# Variance of good dies per wafer from single-die and double-area yields

**Student:** Suppose each die catches fatal defects by a Poisson law. Why is the number of good dies on a wafer not simply binomial?

**Lecturer:** Because the Poisson law here holds for a given defect density, and the density is random from wafer to wafer. Let me fix the premises.

1. A wafer carries $n$ non-overlapping dies, each of area $A>0$. Both $n$ and $A$ are fixed.
2. The density $D\ge 0$ of fatal defects per unit area is a random variable. It takes one value for a whole wafer.
3. Given $D$, the number of fatal defects in a region of area $S$ is Poisson with mean $DS$, and the numbers in disjoint regions are independent.
4. A die is good exactly when it contains no fatal defect.

Expectations and variances without a condition are taken over wafers, thus over both $D$ and the positions of the defects. For any area $S$ I define the yield

$$Y(S)=E\left[e^{-DS}\right].$$

This is the probability that a region of area $S$ is free of fatal defects, because a Poisson variable with mean $DS$ is zero with probability $e^{-DS}$. The expectation exists for every distribution of $D$, since $e^{-DS}$ lies between 0 and 1.

**Student:** And the number of good dies?

**Lecturer:** Let $X_i=1$ if die $i$ is good and $X_i=0$ if it is bad. The number of good dies is

$$G=\sum_{i=1}^{n}X_i .$$

Given $D$, each die is good with probability $e^{-DA}$. Averaging over $D$ gives

$$E[X_i]=Y(A),\qquad E[G]=nY(A).$$

The second equation follows from the linearity of expectation, which needs no independence.

## Where the double area comes from

**Student:** For the variance I need pairs of dies. Premise 3 says that disjoint regions are independent. Why may I not write $E[X_iX_j]=Y(A)^2$?

**Lecturer:** The independence in premise 3 is conditional on $D$. So multiply first, while $D$ is held fixed. For $i\neq j$,

$$P(X_i=1,\,X_j=1\mid D)=e^{-DA}\,e^{-DA}=e^{-2DA}.$$

Then average over wafers:

$$E[X_iX_j]=E\left[e^{-2DA}\right]\equiv Y_2 .$$

Here $Y_2$ is the double-area yield, that is, $Y(S)$ for a region with twice the area of a die.

Your expression averages each factor separately and then multiplies. That amounts to giving the two dies independently drawn densities, whereas dies on one wafer share the same density.

**Student:** Must the two dies be neighbours, so that they form one die of double area?

**Lecturer:** No. Together they cover twice the area of one die, and by premise 3 the probability of finding no defect there depends on the area and on $D$, not on the shape or position of the region. Every pair on the wafer therefore has the same joint probability $Y_2$.

## The variance

**Student:** Then let me square the sum. I get $n^2$ products. Do they all have expectation $Y_2$?

**Lecturer:** Not the $n$ products with $i=j$. Since $X_i$ is 0 or 1, $X_i^2=X_i$, and those products have expectation $Y(A)$. The other $n(n-1)$ products are ordered pairs of different dies. Hence

$$E[G^2]=nY(A)+n(n-1)Y_2 .$$

Subtract the square of the mean:

$$\operatorname{Var}(G)=nY(A)+n(n-1)Y_2-n^2Y(A)^2 .$$

Now split $n^2=n+n(n-1)$ in the last term and collect:

$$\boxed{\operatorname{Var}(G)=nY(A)\left[1-Y(A)\right]+n(n-1)\left[Y_2-Y(A)^2\right]}$$

The first term is the variance of a binomial count with success probability $Y(A)$. The second is the sum of the covariances over all ordered pairs of different dies, because $\operatorname{Cov}(X_i,X_j)=Y_2-Y(A)^2$.

**Student:** You call the second term an addition. Could it be negative for some odd distribution of densities?

**Lecturer:** Write $p=e^{-DA}$ for the yield of a wafer whose density is $D$. Then $E[p]=Y(A)$ and $E[p^2]=Y_2$, so

$$\delta\equiv Y_2-Y(A)^2=E[p^2]-E[p]^2=\operatorname{Var}(p)\ge 0 .$$

It is zero if and only if $p$ is constant with probability 1. Since $A>0$, the map from $D$ to $e^{-DA}$ is one-to-one, so this means that $D$ itself is constant with probability 1. A density that varies between wafers gives $\delta>0$.

**Student:** Added to what, though? If I remove the variation of $D$ but keep its mean, the yield changes too.

**Lecturer:** The comparison in the boxed formula is at equal mean yield $Y(A)$. The matching wafers without variation have the constant density $-\ln Y(A)/A$. The function $e^{-DA}$ is convex in $D$, so when $E[D]$ is finite, Jensen's inequality gives $Y(A)\ge e^{-A\,E[D]}$. The matching constant density is therefore at most $E[D]$.

## Two ways to split the same variance

**Student:** So the first term is the scatter within a wafer of given density, and the second is the scatter between wafers?

**Lecturer:** That is a different split. Given $D$, the count $G$ is binomial with $n$ trials and success probability $p$, so

$$E[G\mid D]=np,\qquad \operatorname{Var}(G\mid D)=np(1-p).$$

The law of total variance adds the mean of the conditional variance to the variance of the conditional mean:

$$\operatorname{Var}(G)=E[np(1-p)]+\operatorname{Var}(np)=n\left[Y(A)-Y_2\right]+n^2\delta .$$

**Student:** Now the factor is $n^2$ where you had $n(n-1)$. Which one is right?

**Lecturer:** Both. Since $Y_2=Y(A)^2+\delta$, the within-wafer part is

$$n\left[Y(A)-Y_2\right]=nY(A)\left[1-Y(A)\right]-n\delta .$$

Adding $n^2\delta$ returns the boxed formula. The binomial term exceeds the mean within-wafer variance by $n\delta$, and the pair term falls short of the between-wafer variance by the same amount.

**Student:** And the growth as $n^2$?

**Lecturer:** Keep the die area and the distribution of $D$ fixed and let $n$ increase. Then $Y(A)$ and $\delta$ stay fixed, the binomial term grows as $n$, and the pair term $n(n-1)\delta$ approaches $n^2\delta$ in ratio when $\delta>0$. For the fraction of good dies, division by $n^2$ gives

$$\operatorname{Var}\left(\frac{G}{n}\right)=\frac{Y(A)\left[1-Y(A)\right]}{n}+\left(1-\frac1n\right)\delta\;\longrightarrow\;\delta .$$

More dies on the same wafer average out the scatter of defect positions. They do not average out the density that all of them share.

## A gamma-distributed density

**Student:** To get a number I need $Y_2$. May I take a negative binomial yield with mean $m$ and clustering parameter $\alpha$, and double both for the double area?

**Lecturer:** Let us derive it. As a further premise, let $D=(m/A)x$, where $x$ has the gamma density with mean 1 and shape $\alpha>0$:

$$f(x)=\frac{\alpha^\alpha}{\Gamma(\alpha)}\,x^{\alpha-1}e^{-\alpha x},\qquad x>0 .$$

Then $m=A\,E[D]$ is the mean number of fatal defects per die. For an area $sA$ with $s>0$,

$$Y(sA)=\int_0^\infty f(x)\,e^{-smx}\,dx=\frac{\alpha^\alpha}{\Gamma(\alpha)}\int_0^\infty x^{\alpha-1}e^{-(\alpha+sm)x}\,dx .$$

The substitution $u=(\alpha+sm)x$ turns the last integral into $\Gamma(\alpha)/(\alpha+sm)^\alpha$. Therefore

$$Y(sA)=\left(1+\frac{sm}{\alpha}\right)^{-\alpha},$$

and in particular

$$Y(A)=\left(1+\frac{m}{\alpha}\right)^{-\alpha},\qquad Y_2=\left(1+2\,\frac{m}{\alpha}\right)^{-\alpha}.$$

The mean doubles, but $\alpha$ stays, because it describes the distribution of the one density that both dies share.

**Student:** What would doubling both have meant?

**Lecturer:** It gives

$$\left(1+\frac{m}{\alpha}\right)^{-2\alpha}=Y(A)^2 .$$

That is the pair yield for two dies with independently drawn densities. It would set the covariance to zero and remove the very term you want to calculate.

**Student:** And if $\alpha$ becomes very large?

**Lecturer:** At fixed $m$, $(1+sm/\alpha)^{-\alpha}$ tends to $e^{-sm}$. Then $Y_2$ and $Y(A)^2$ both tend to $\left(e^{-m}\right)^2$, so $\delta$ tends to zero and the binomial variance remains.

## A wafer of large processors

**Student:** Let me try it on a model wafer with 60 large processors. I assume a mean of $m=$ 1 fatal defect per die and a shape $\alpha=$ 3.

**Lecturer:** Start with the two yields. The single-die yield is $Y(A)=$ 0.4219, and the double-area yield is $Y_2=$ 0.2160. Their combination is $\delta=Y_2-Y(A)^2=$ 0.03802.

**Student:** Then the boxed formula gives these values:

| Quantity | Value |
|---|---|
| Mean number of good dies, $nY(A)$ | 25.31 |
| Binomial term, $nY(A)[1-Y(A)]$ | 14.63 |
| Pair term, $n(n-1)\delta$ | 134.6 |
| Variance of $G$ | 149.2 |
| Standard deviation of $G$ | 12.2 |

The pair term is larger than the binomial term. Can I check the total with your other split?

**Lecturer:** Yes. The mean within-wafer variance is $n[Y(A)-Y_2]=$ 12.35, and the between-wafer variance is $n^2\delta=$ 136.9. Their sum is 149.2, the same variance.

Would more dies per wafer average out the scatter in the fraction of good dies? The plot shows the standard deviation of $G/n$ against $n$, with the die area, $m=$ 1 and $\alpha=$ 3 held fixed. The binomial term alone would let it fall steadily as $1/\sqrt{n}$, but with the shared density it levels off at $\sqrt{\delta}=$ 0.195.

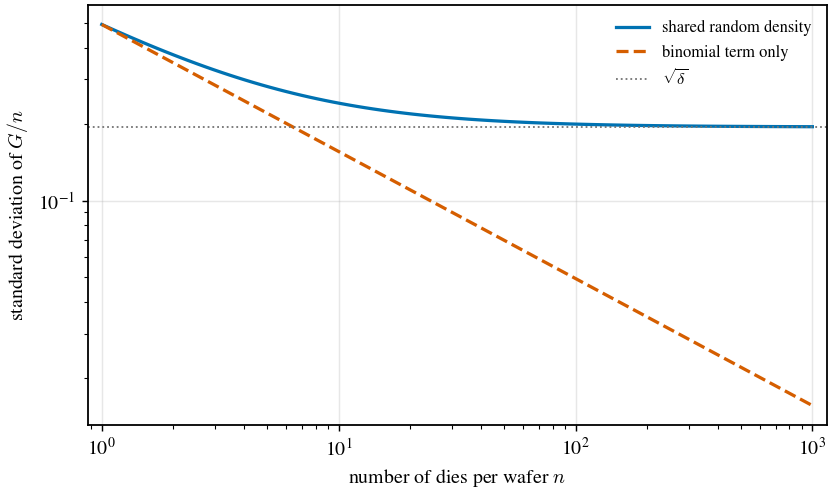

**Student:** So if I had kept the binomial formula, I would have planned with a standard deviation of 3.83 dies instead of 12.2.

**Lecturer:** Yes, and the mean would have given no warning, because it is $nY(A)$ in both cases. For this model wafer the shared density raises the standard deviation by a factor of 3.19.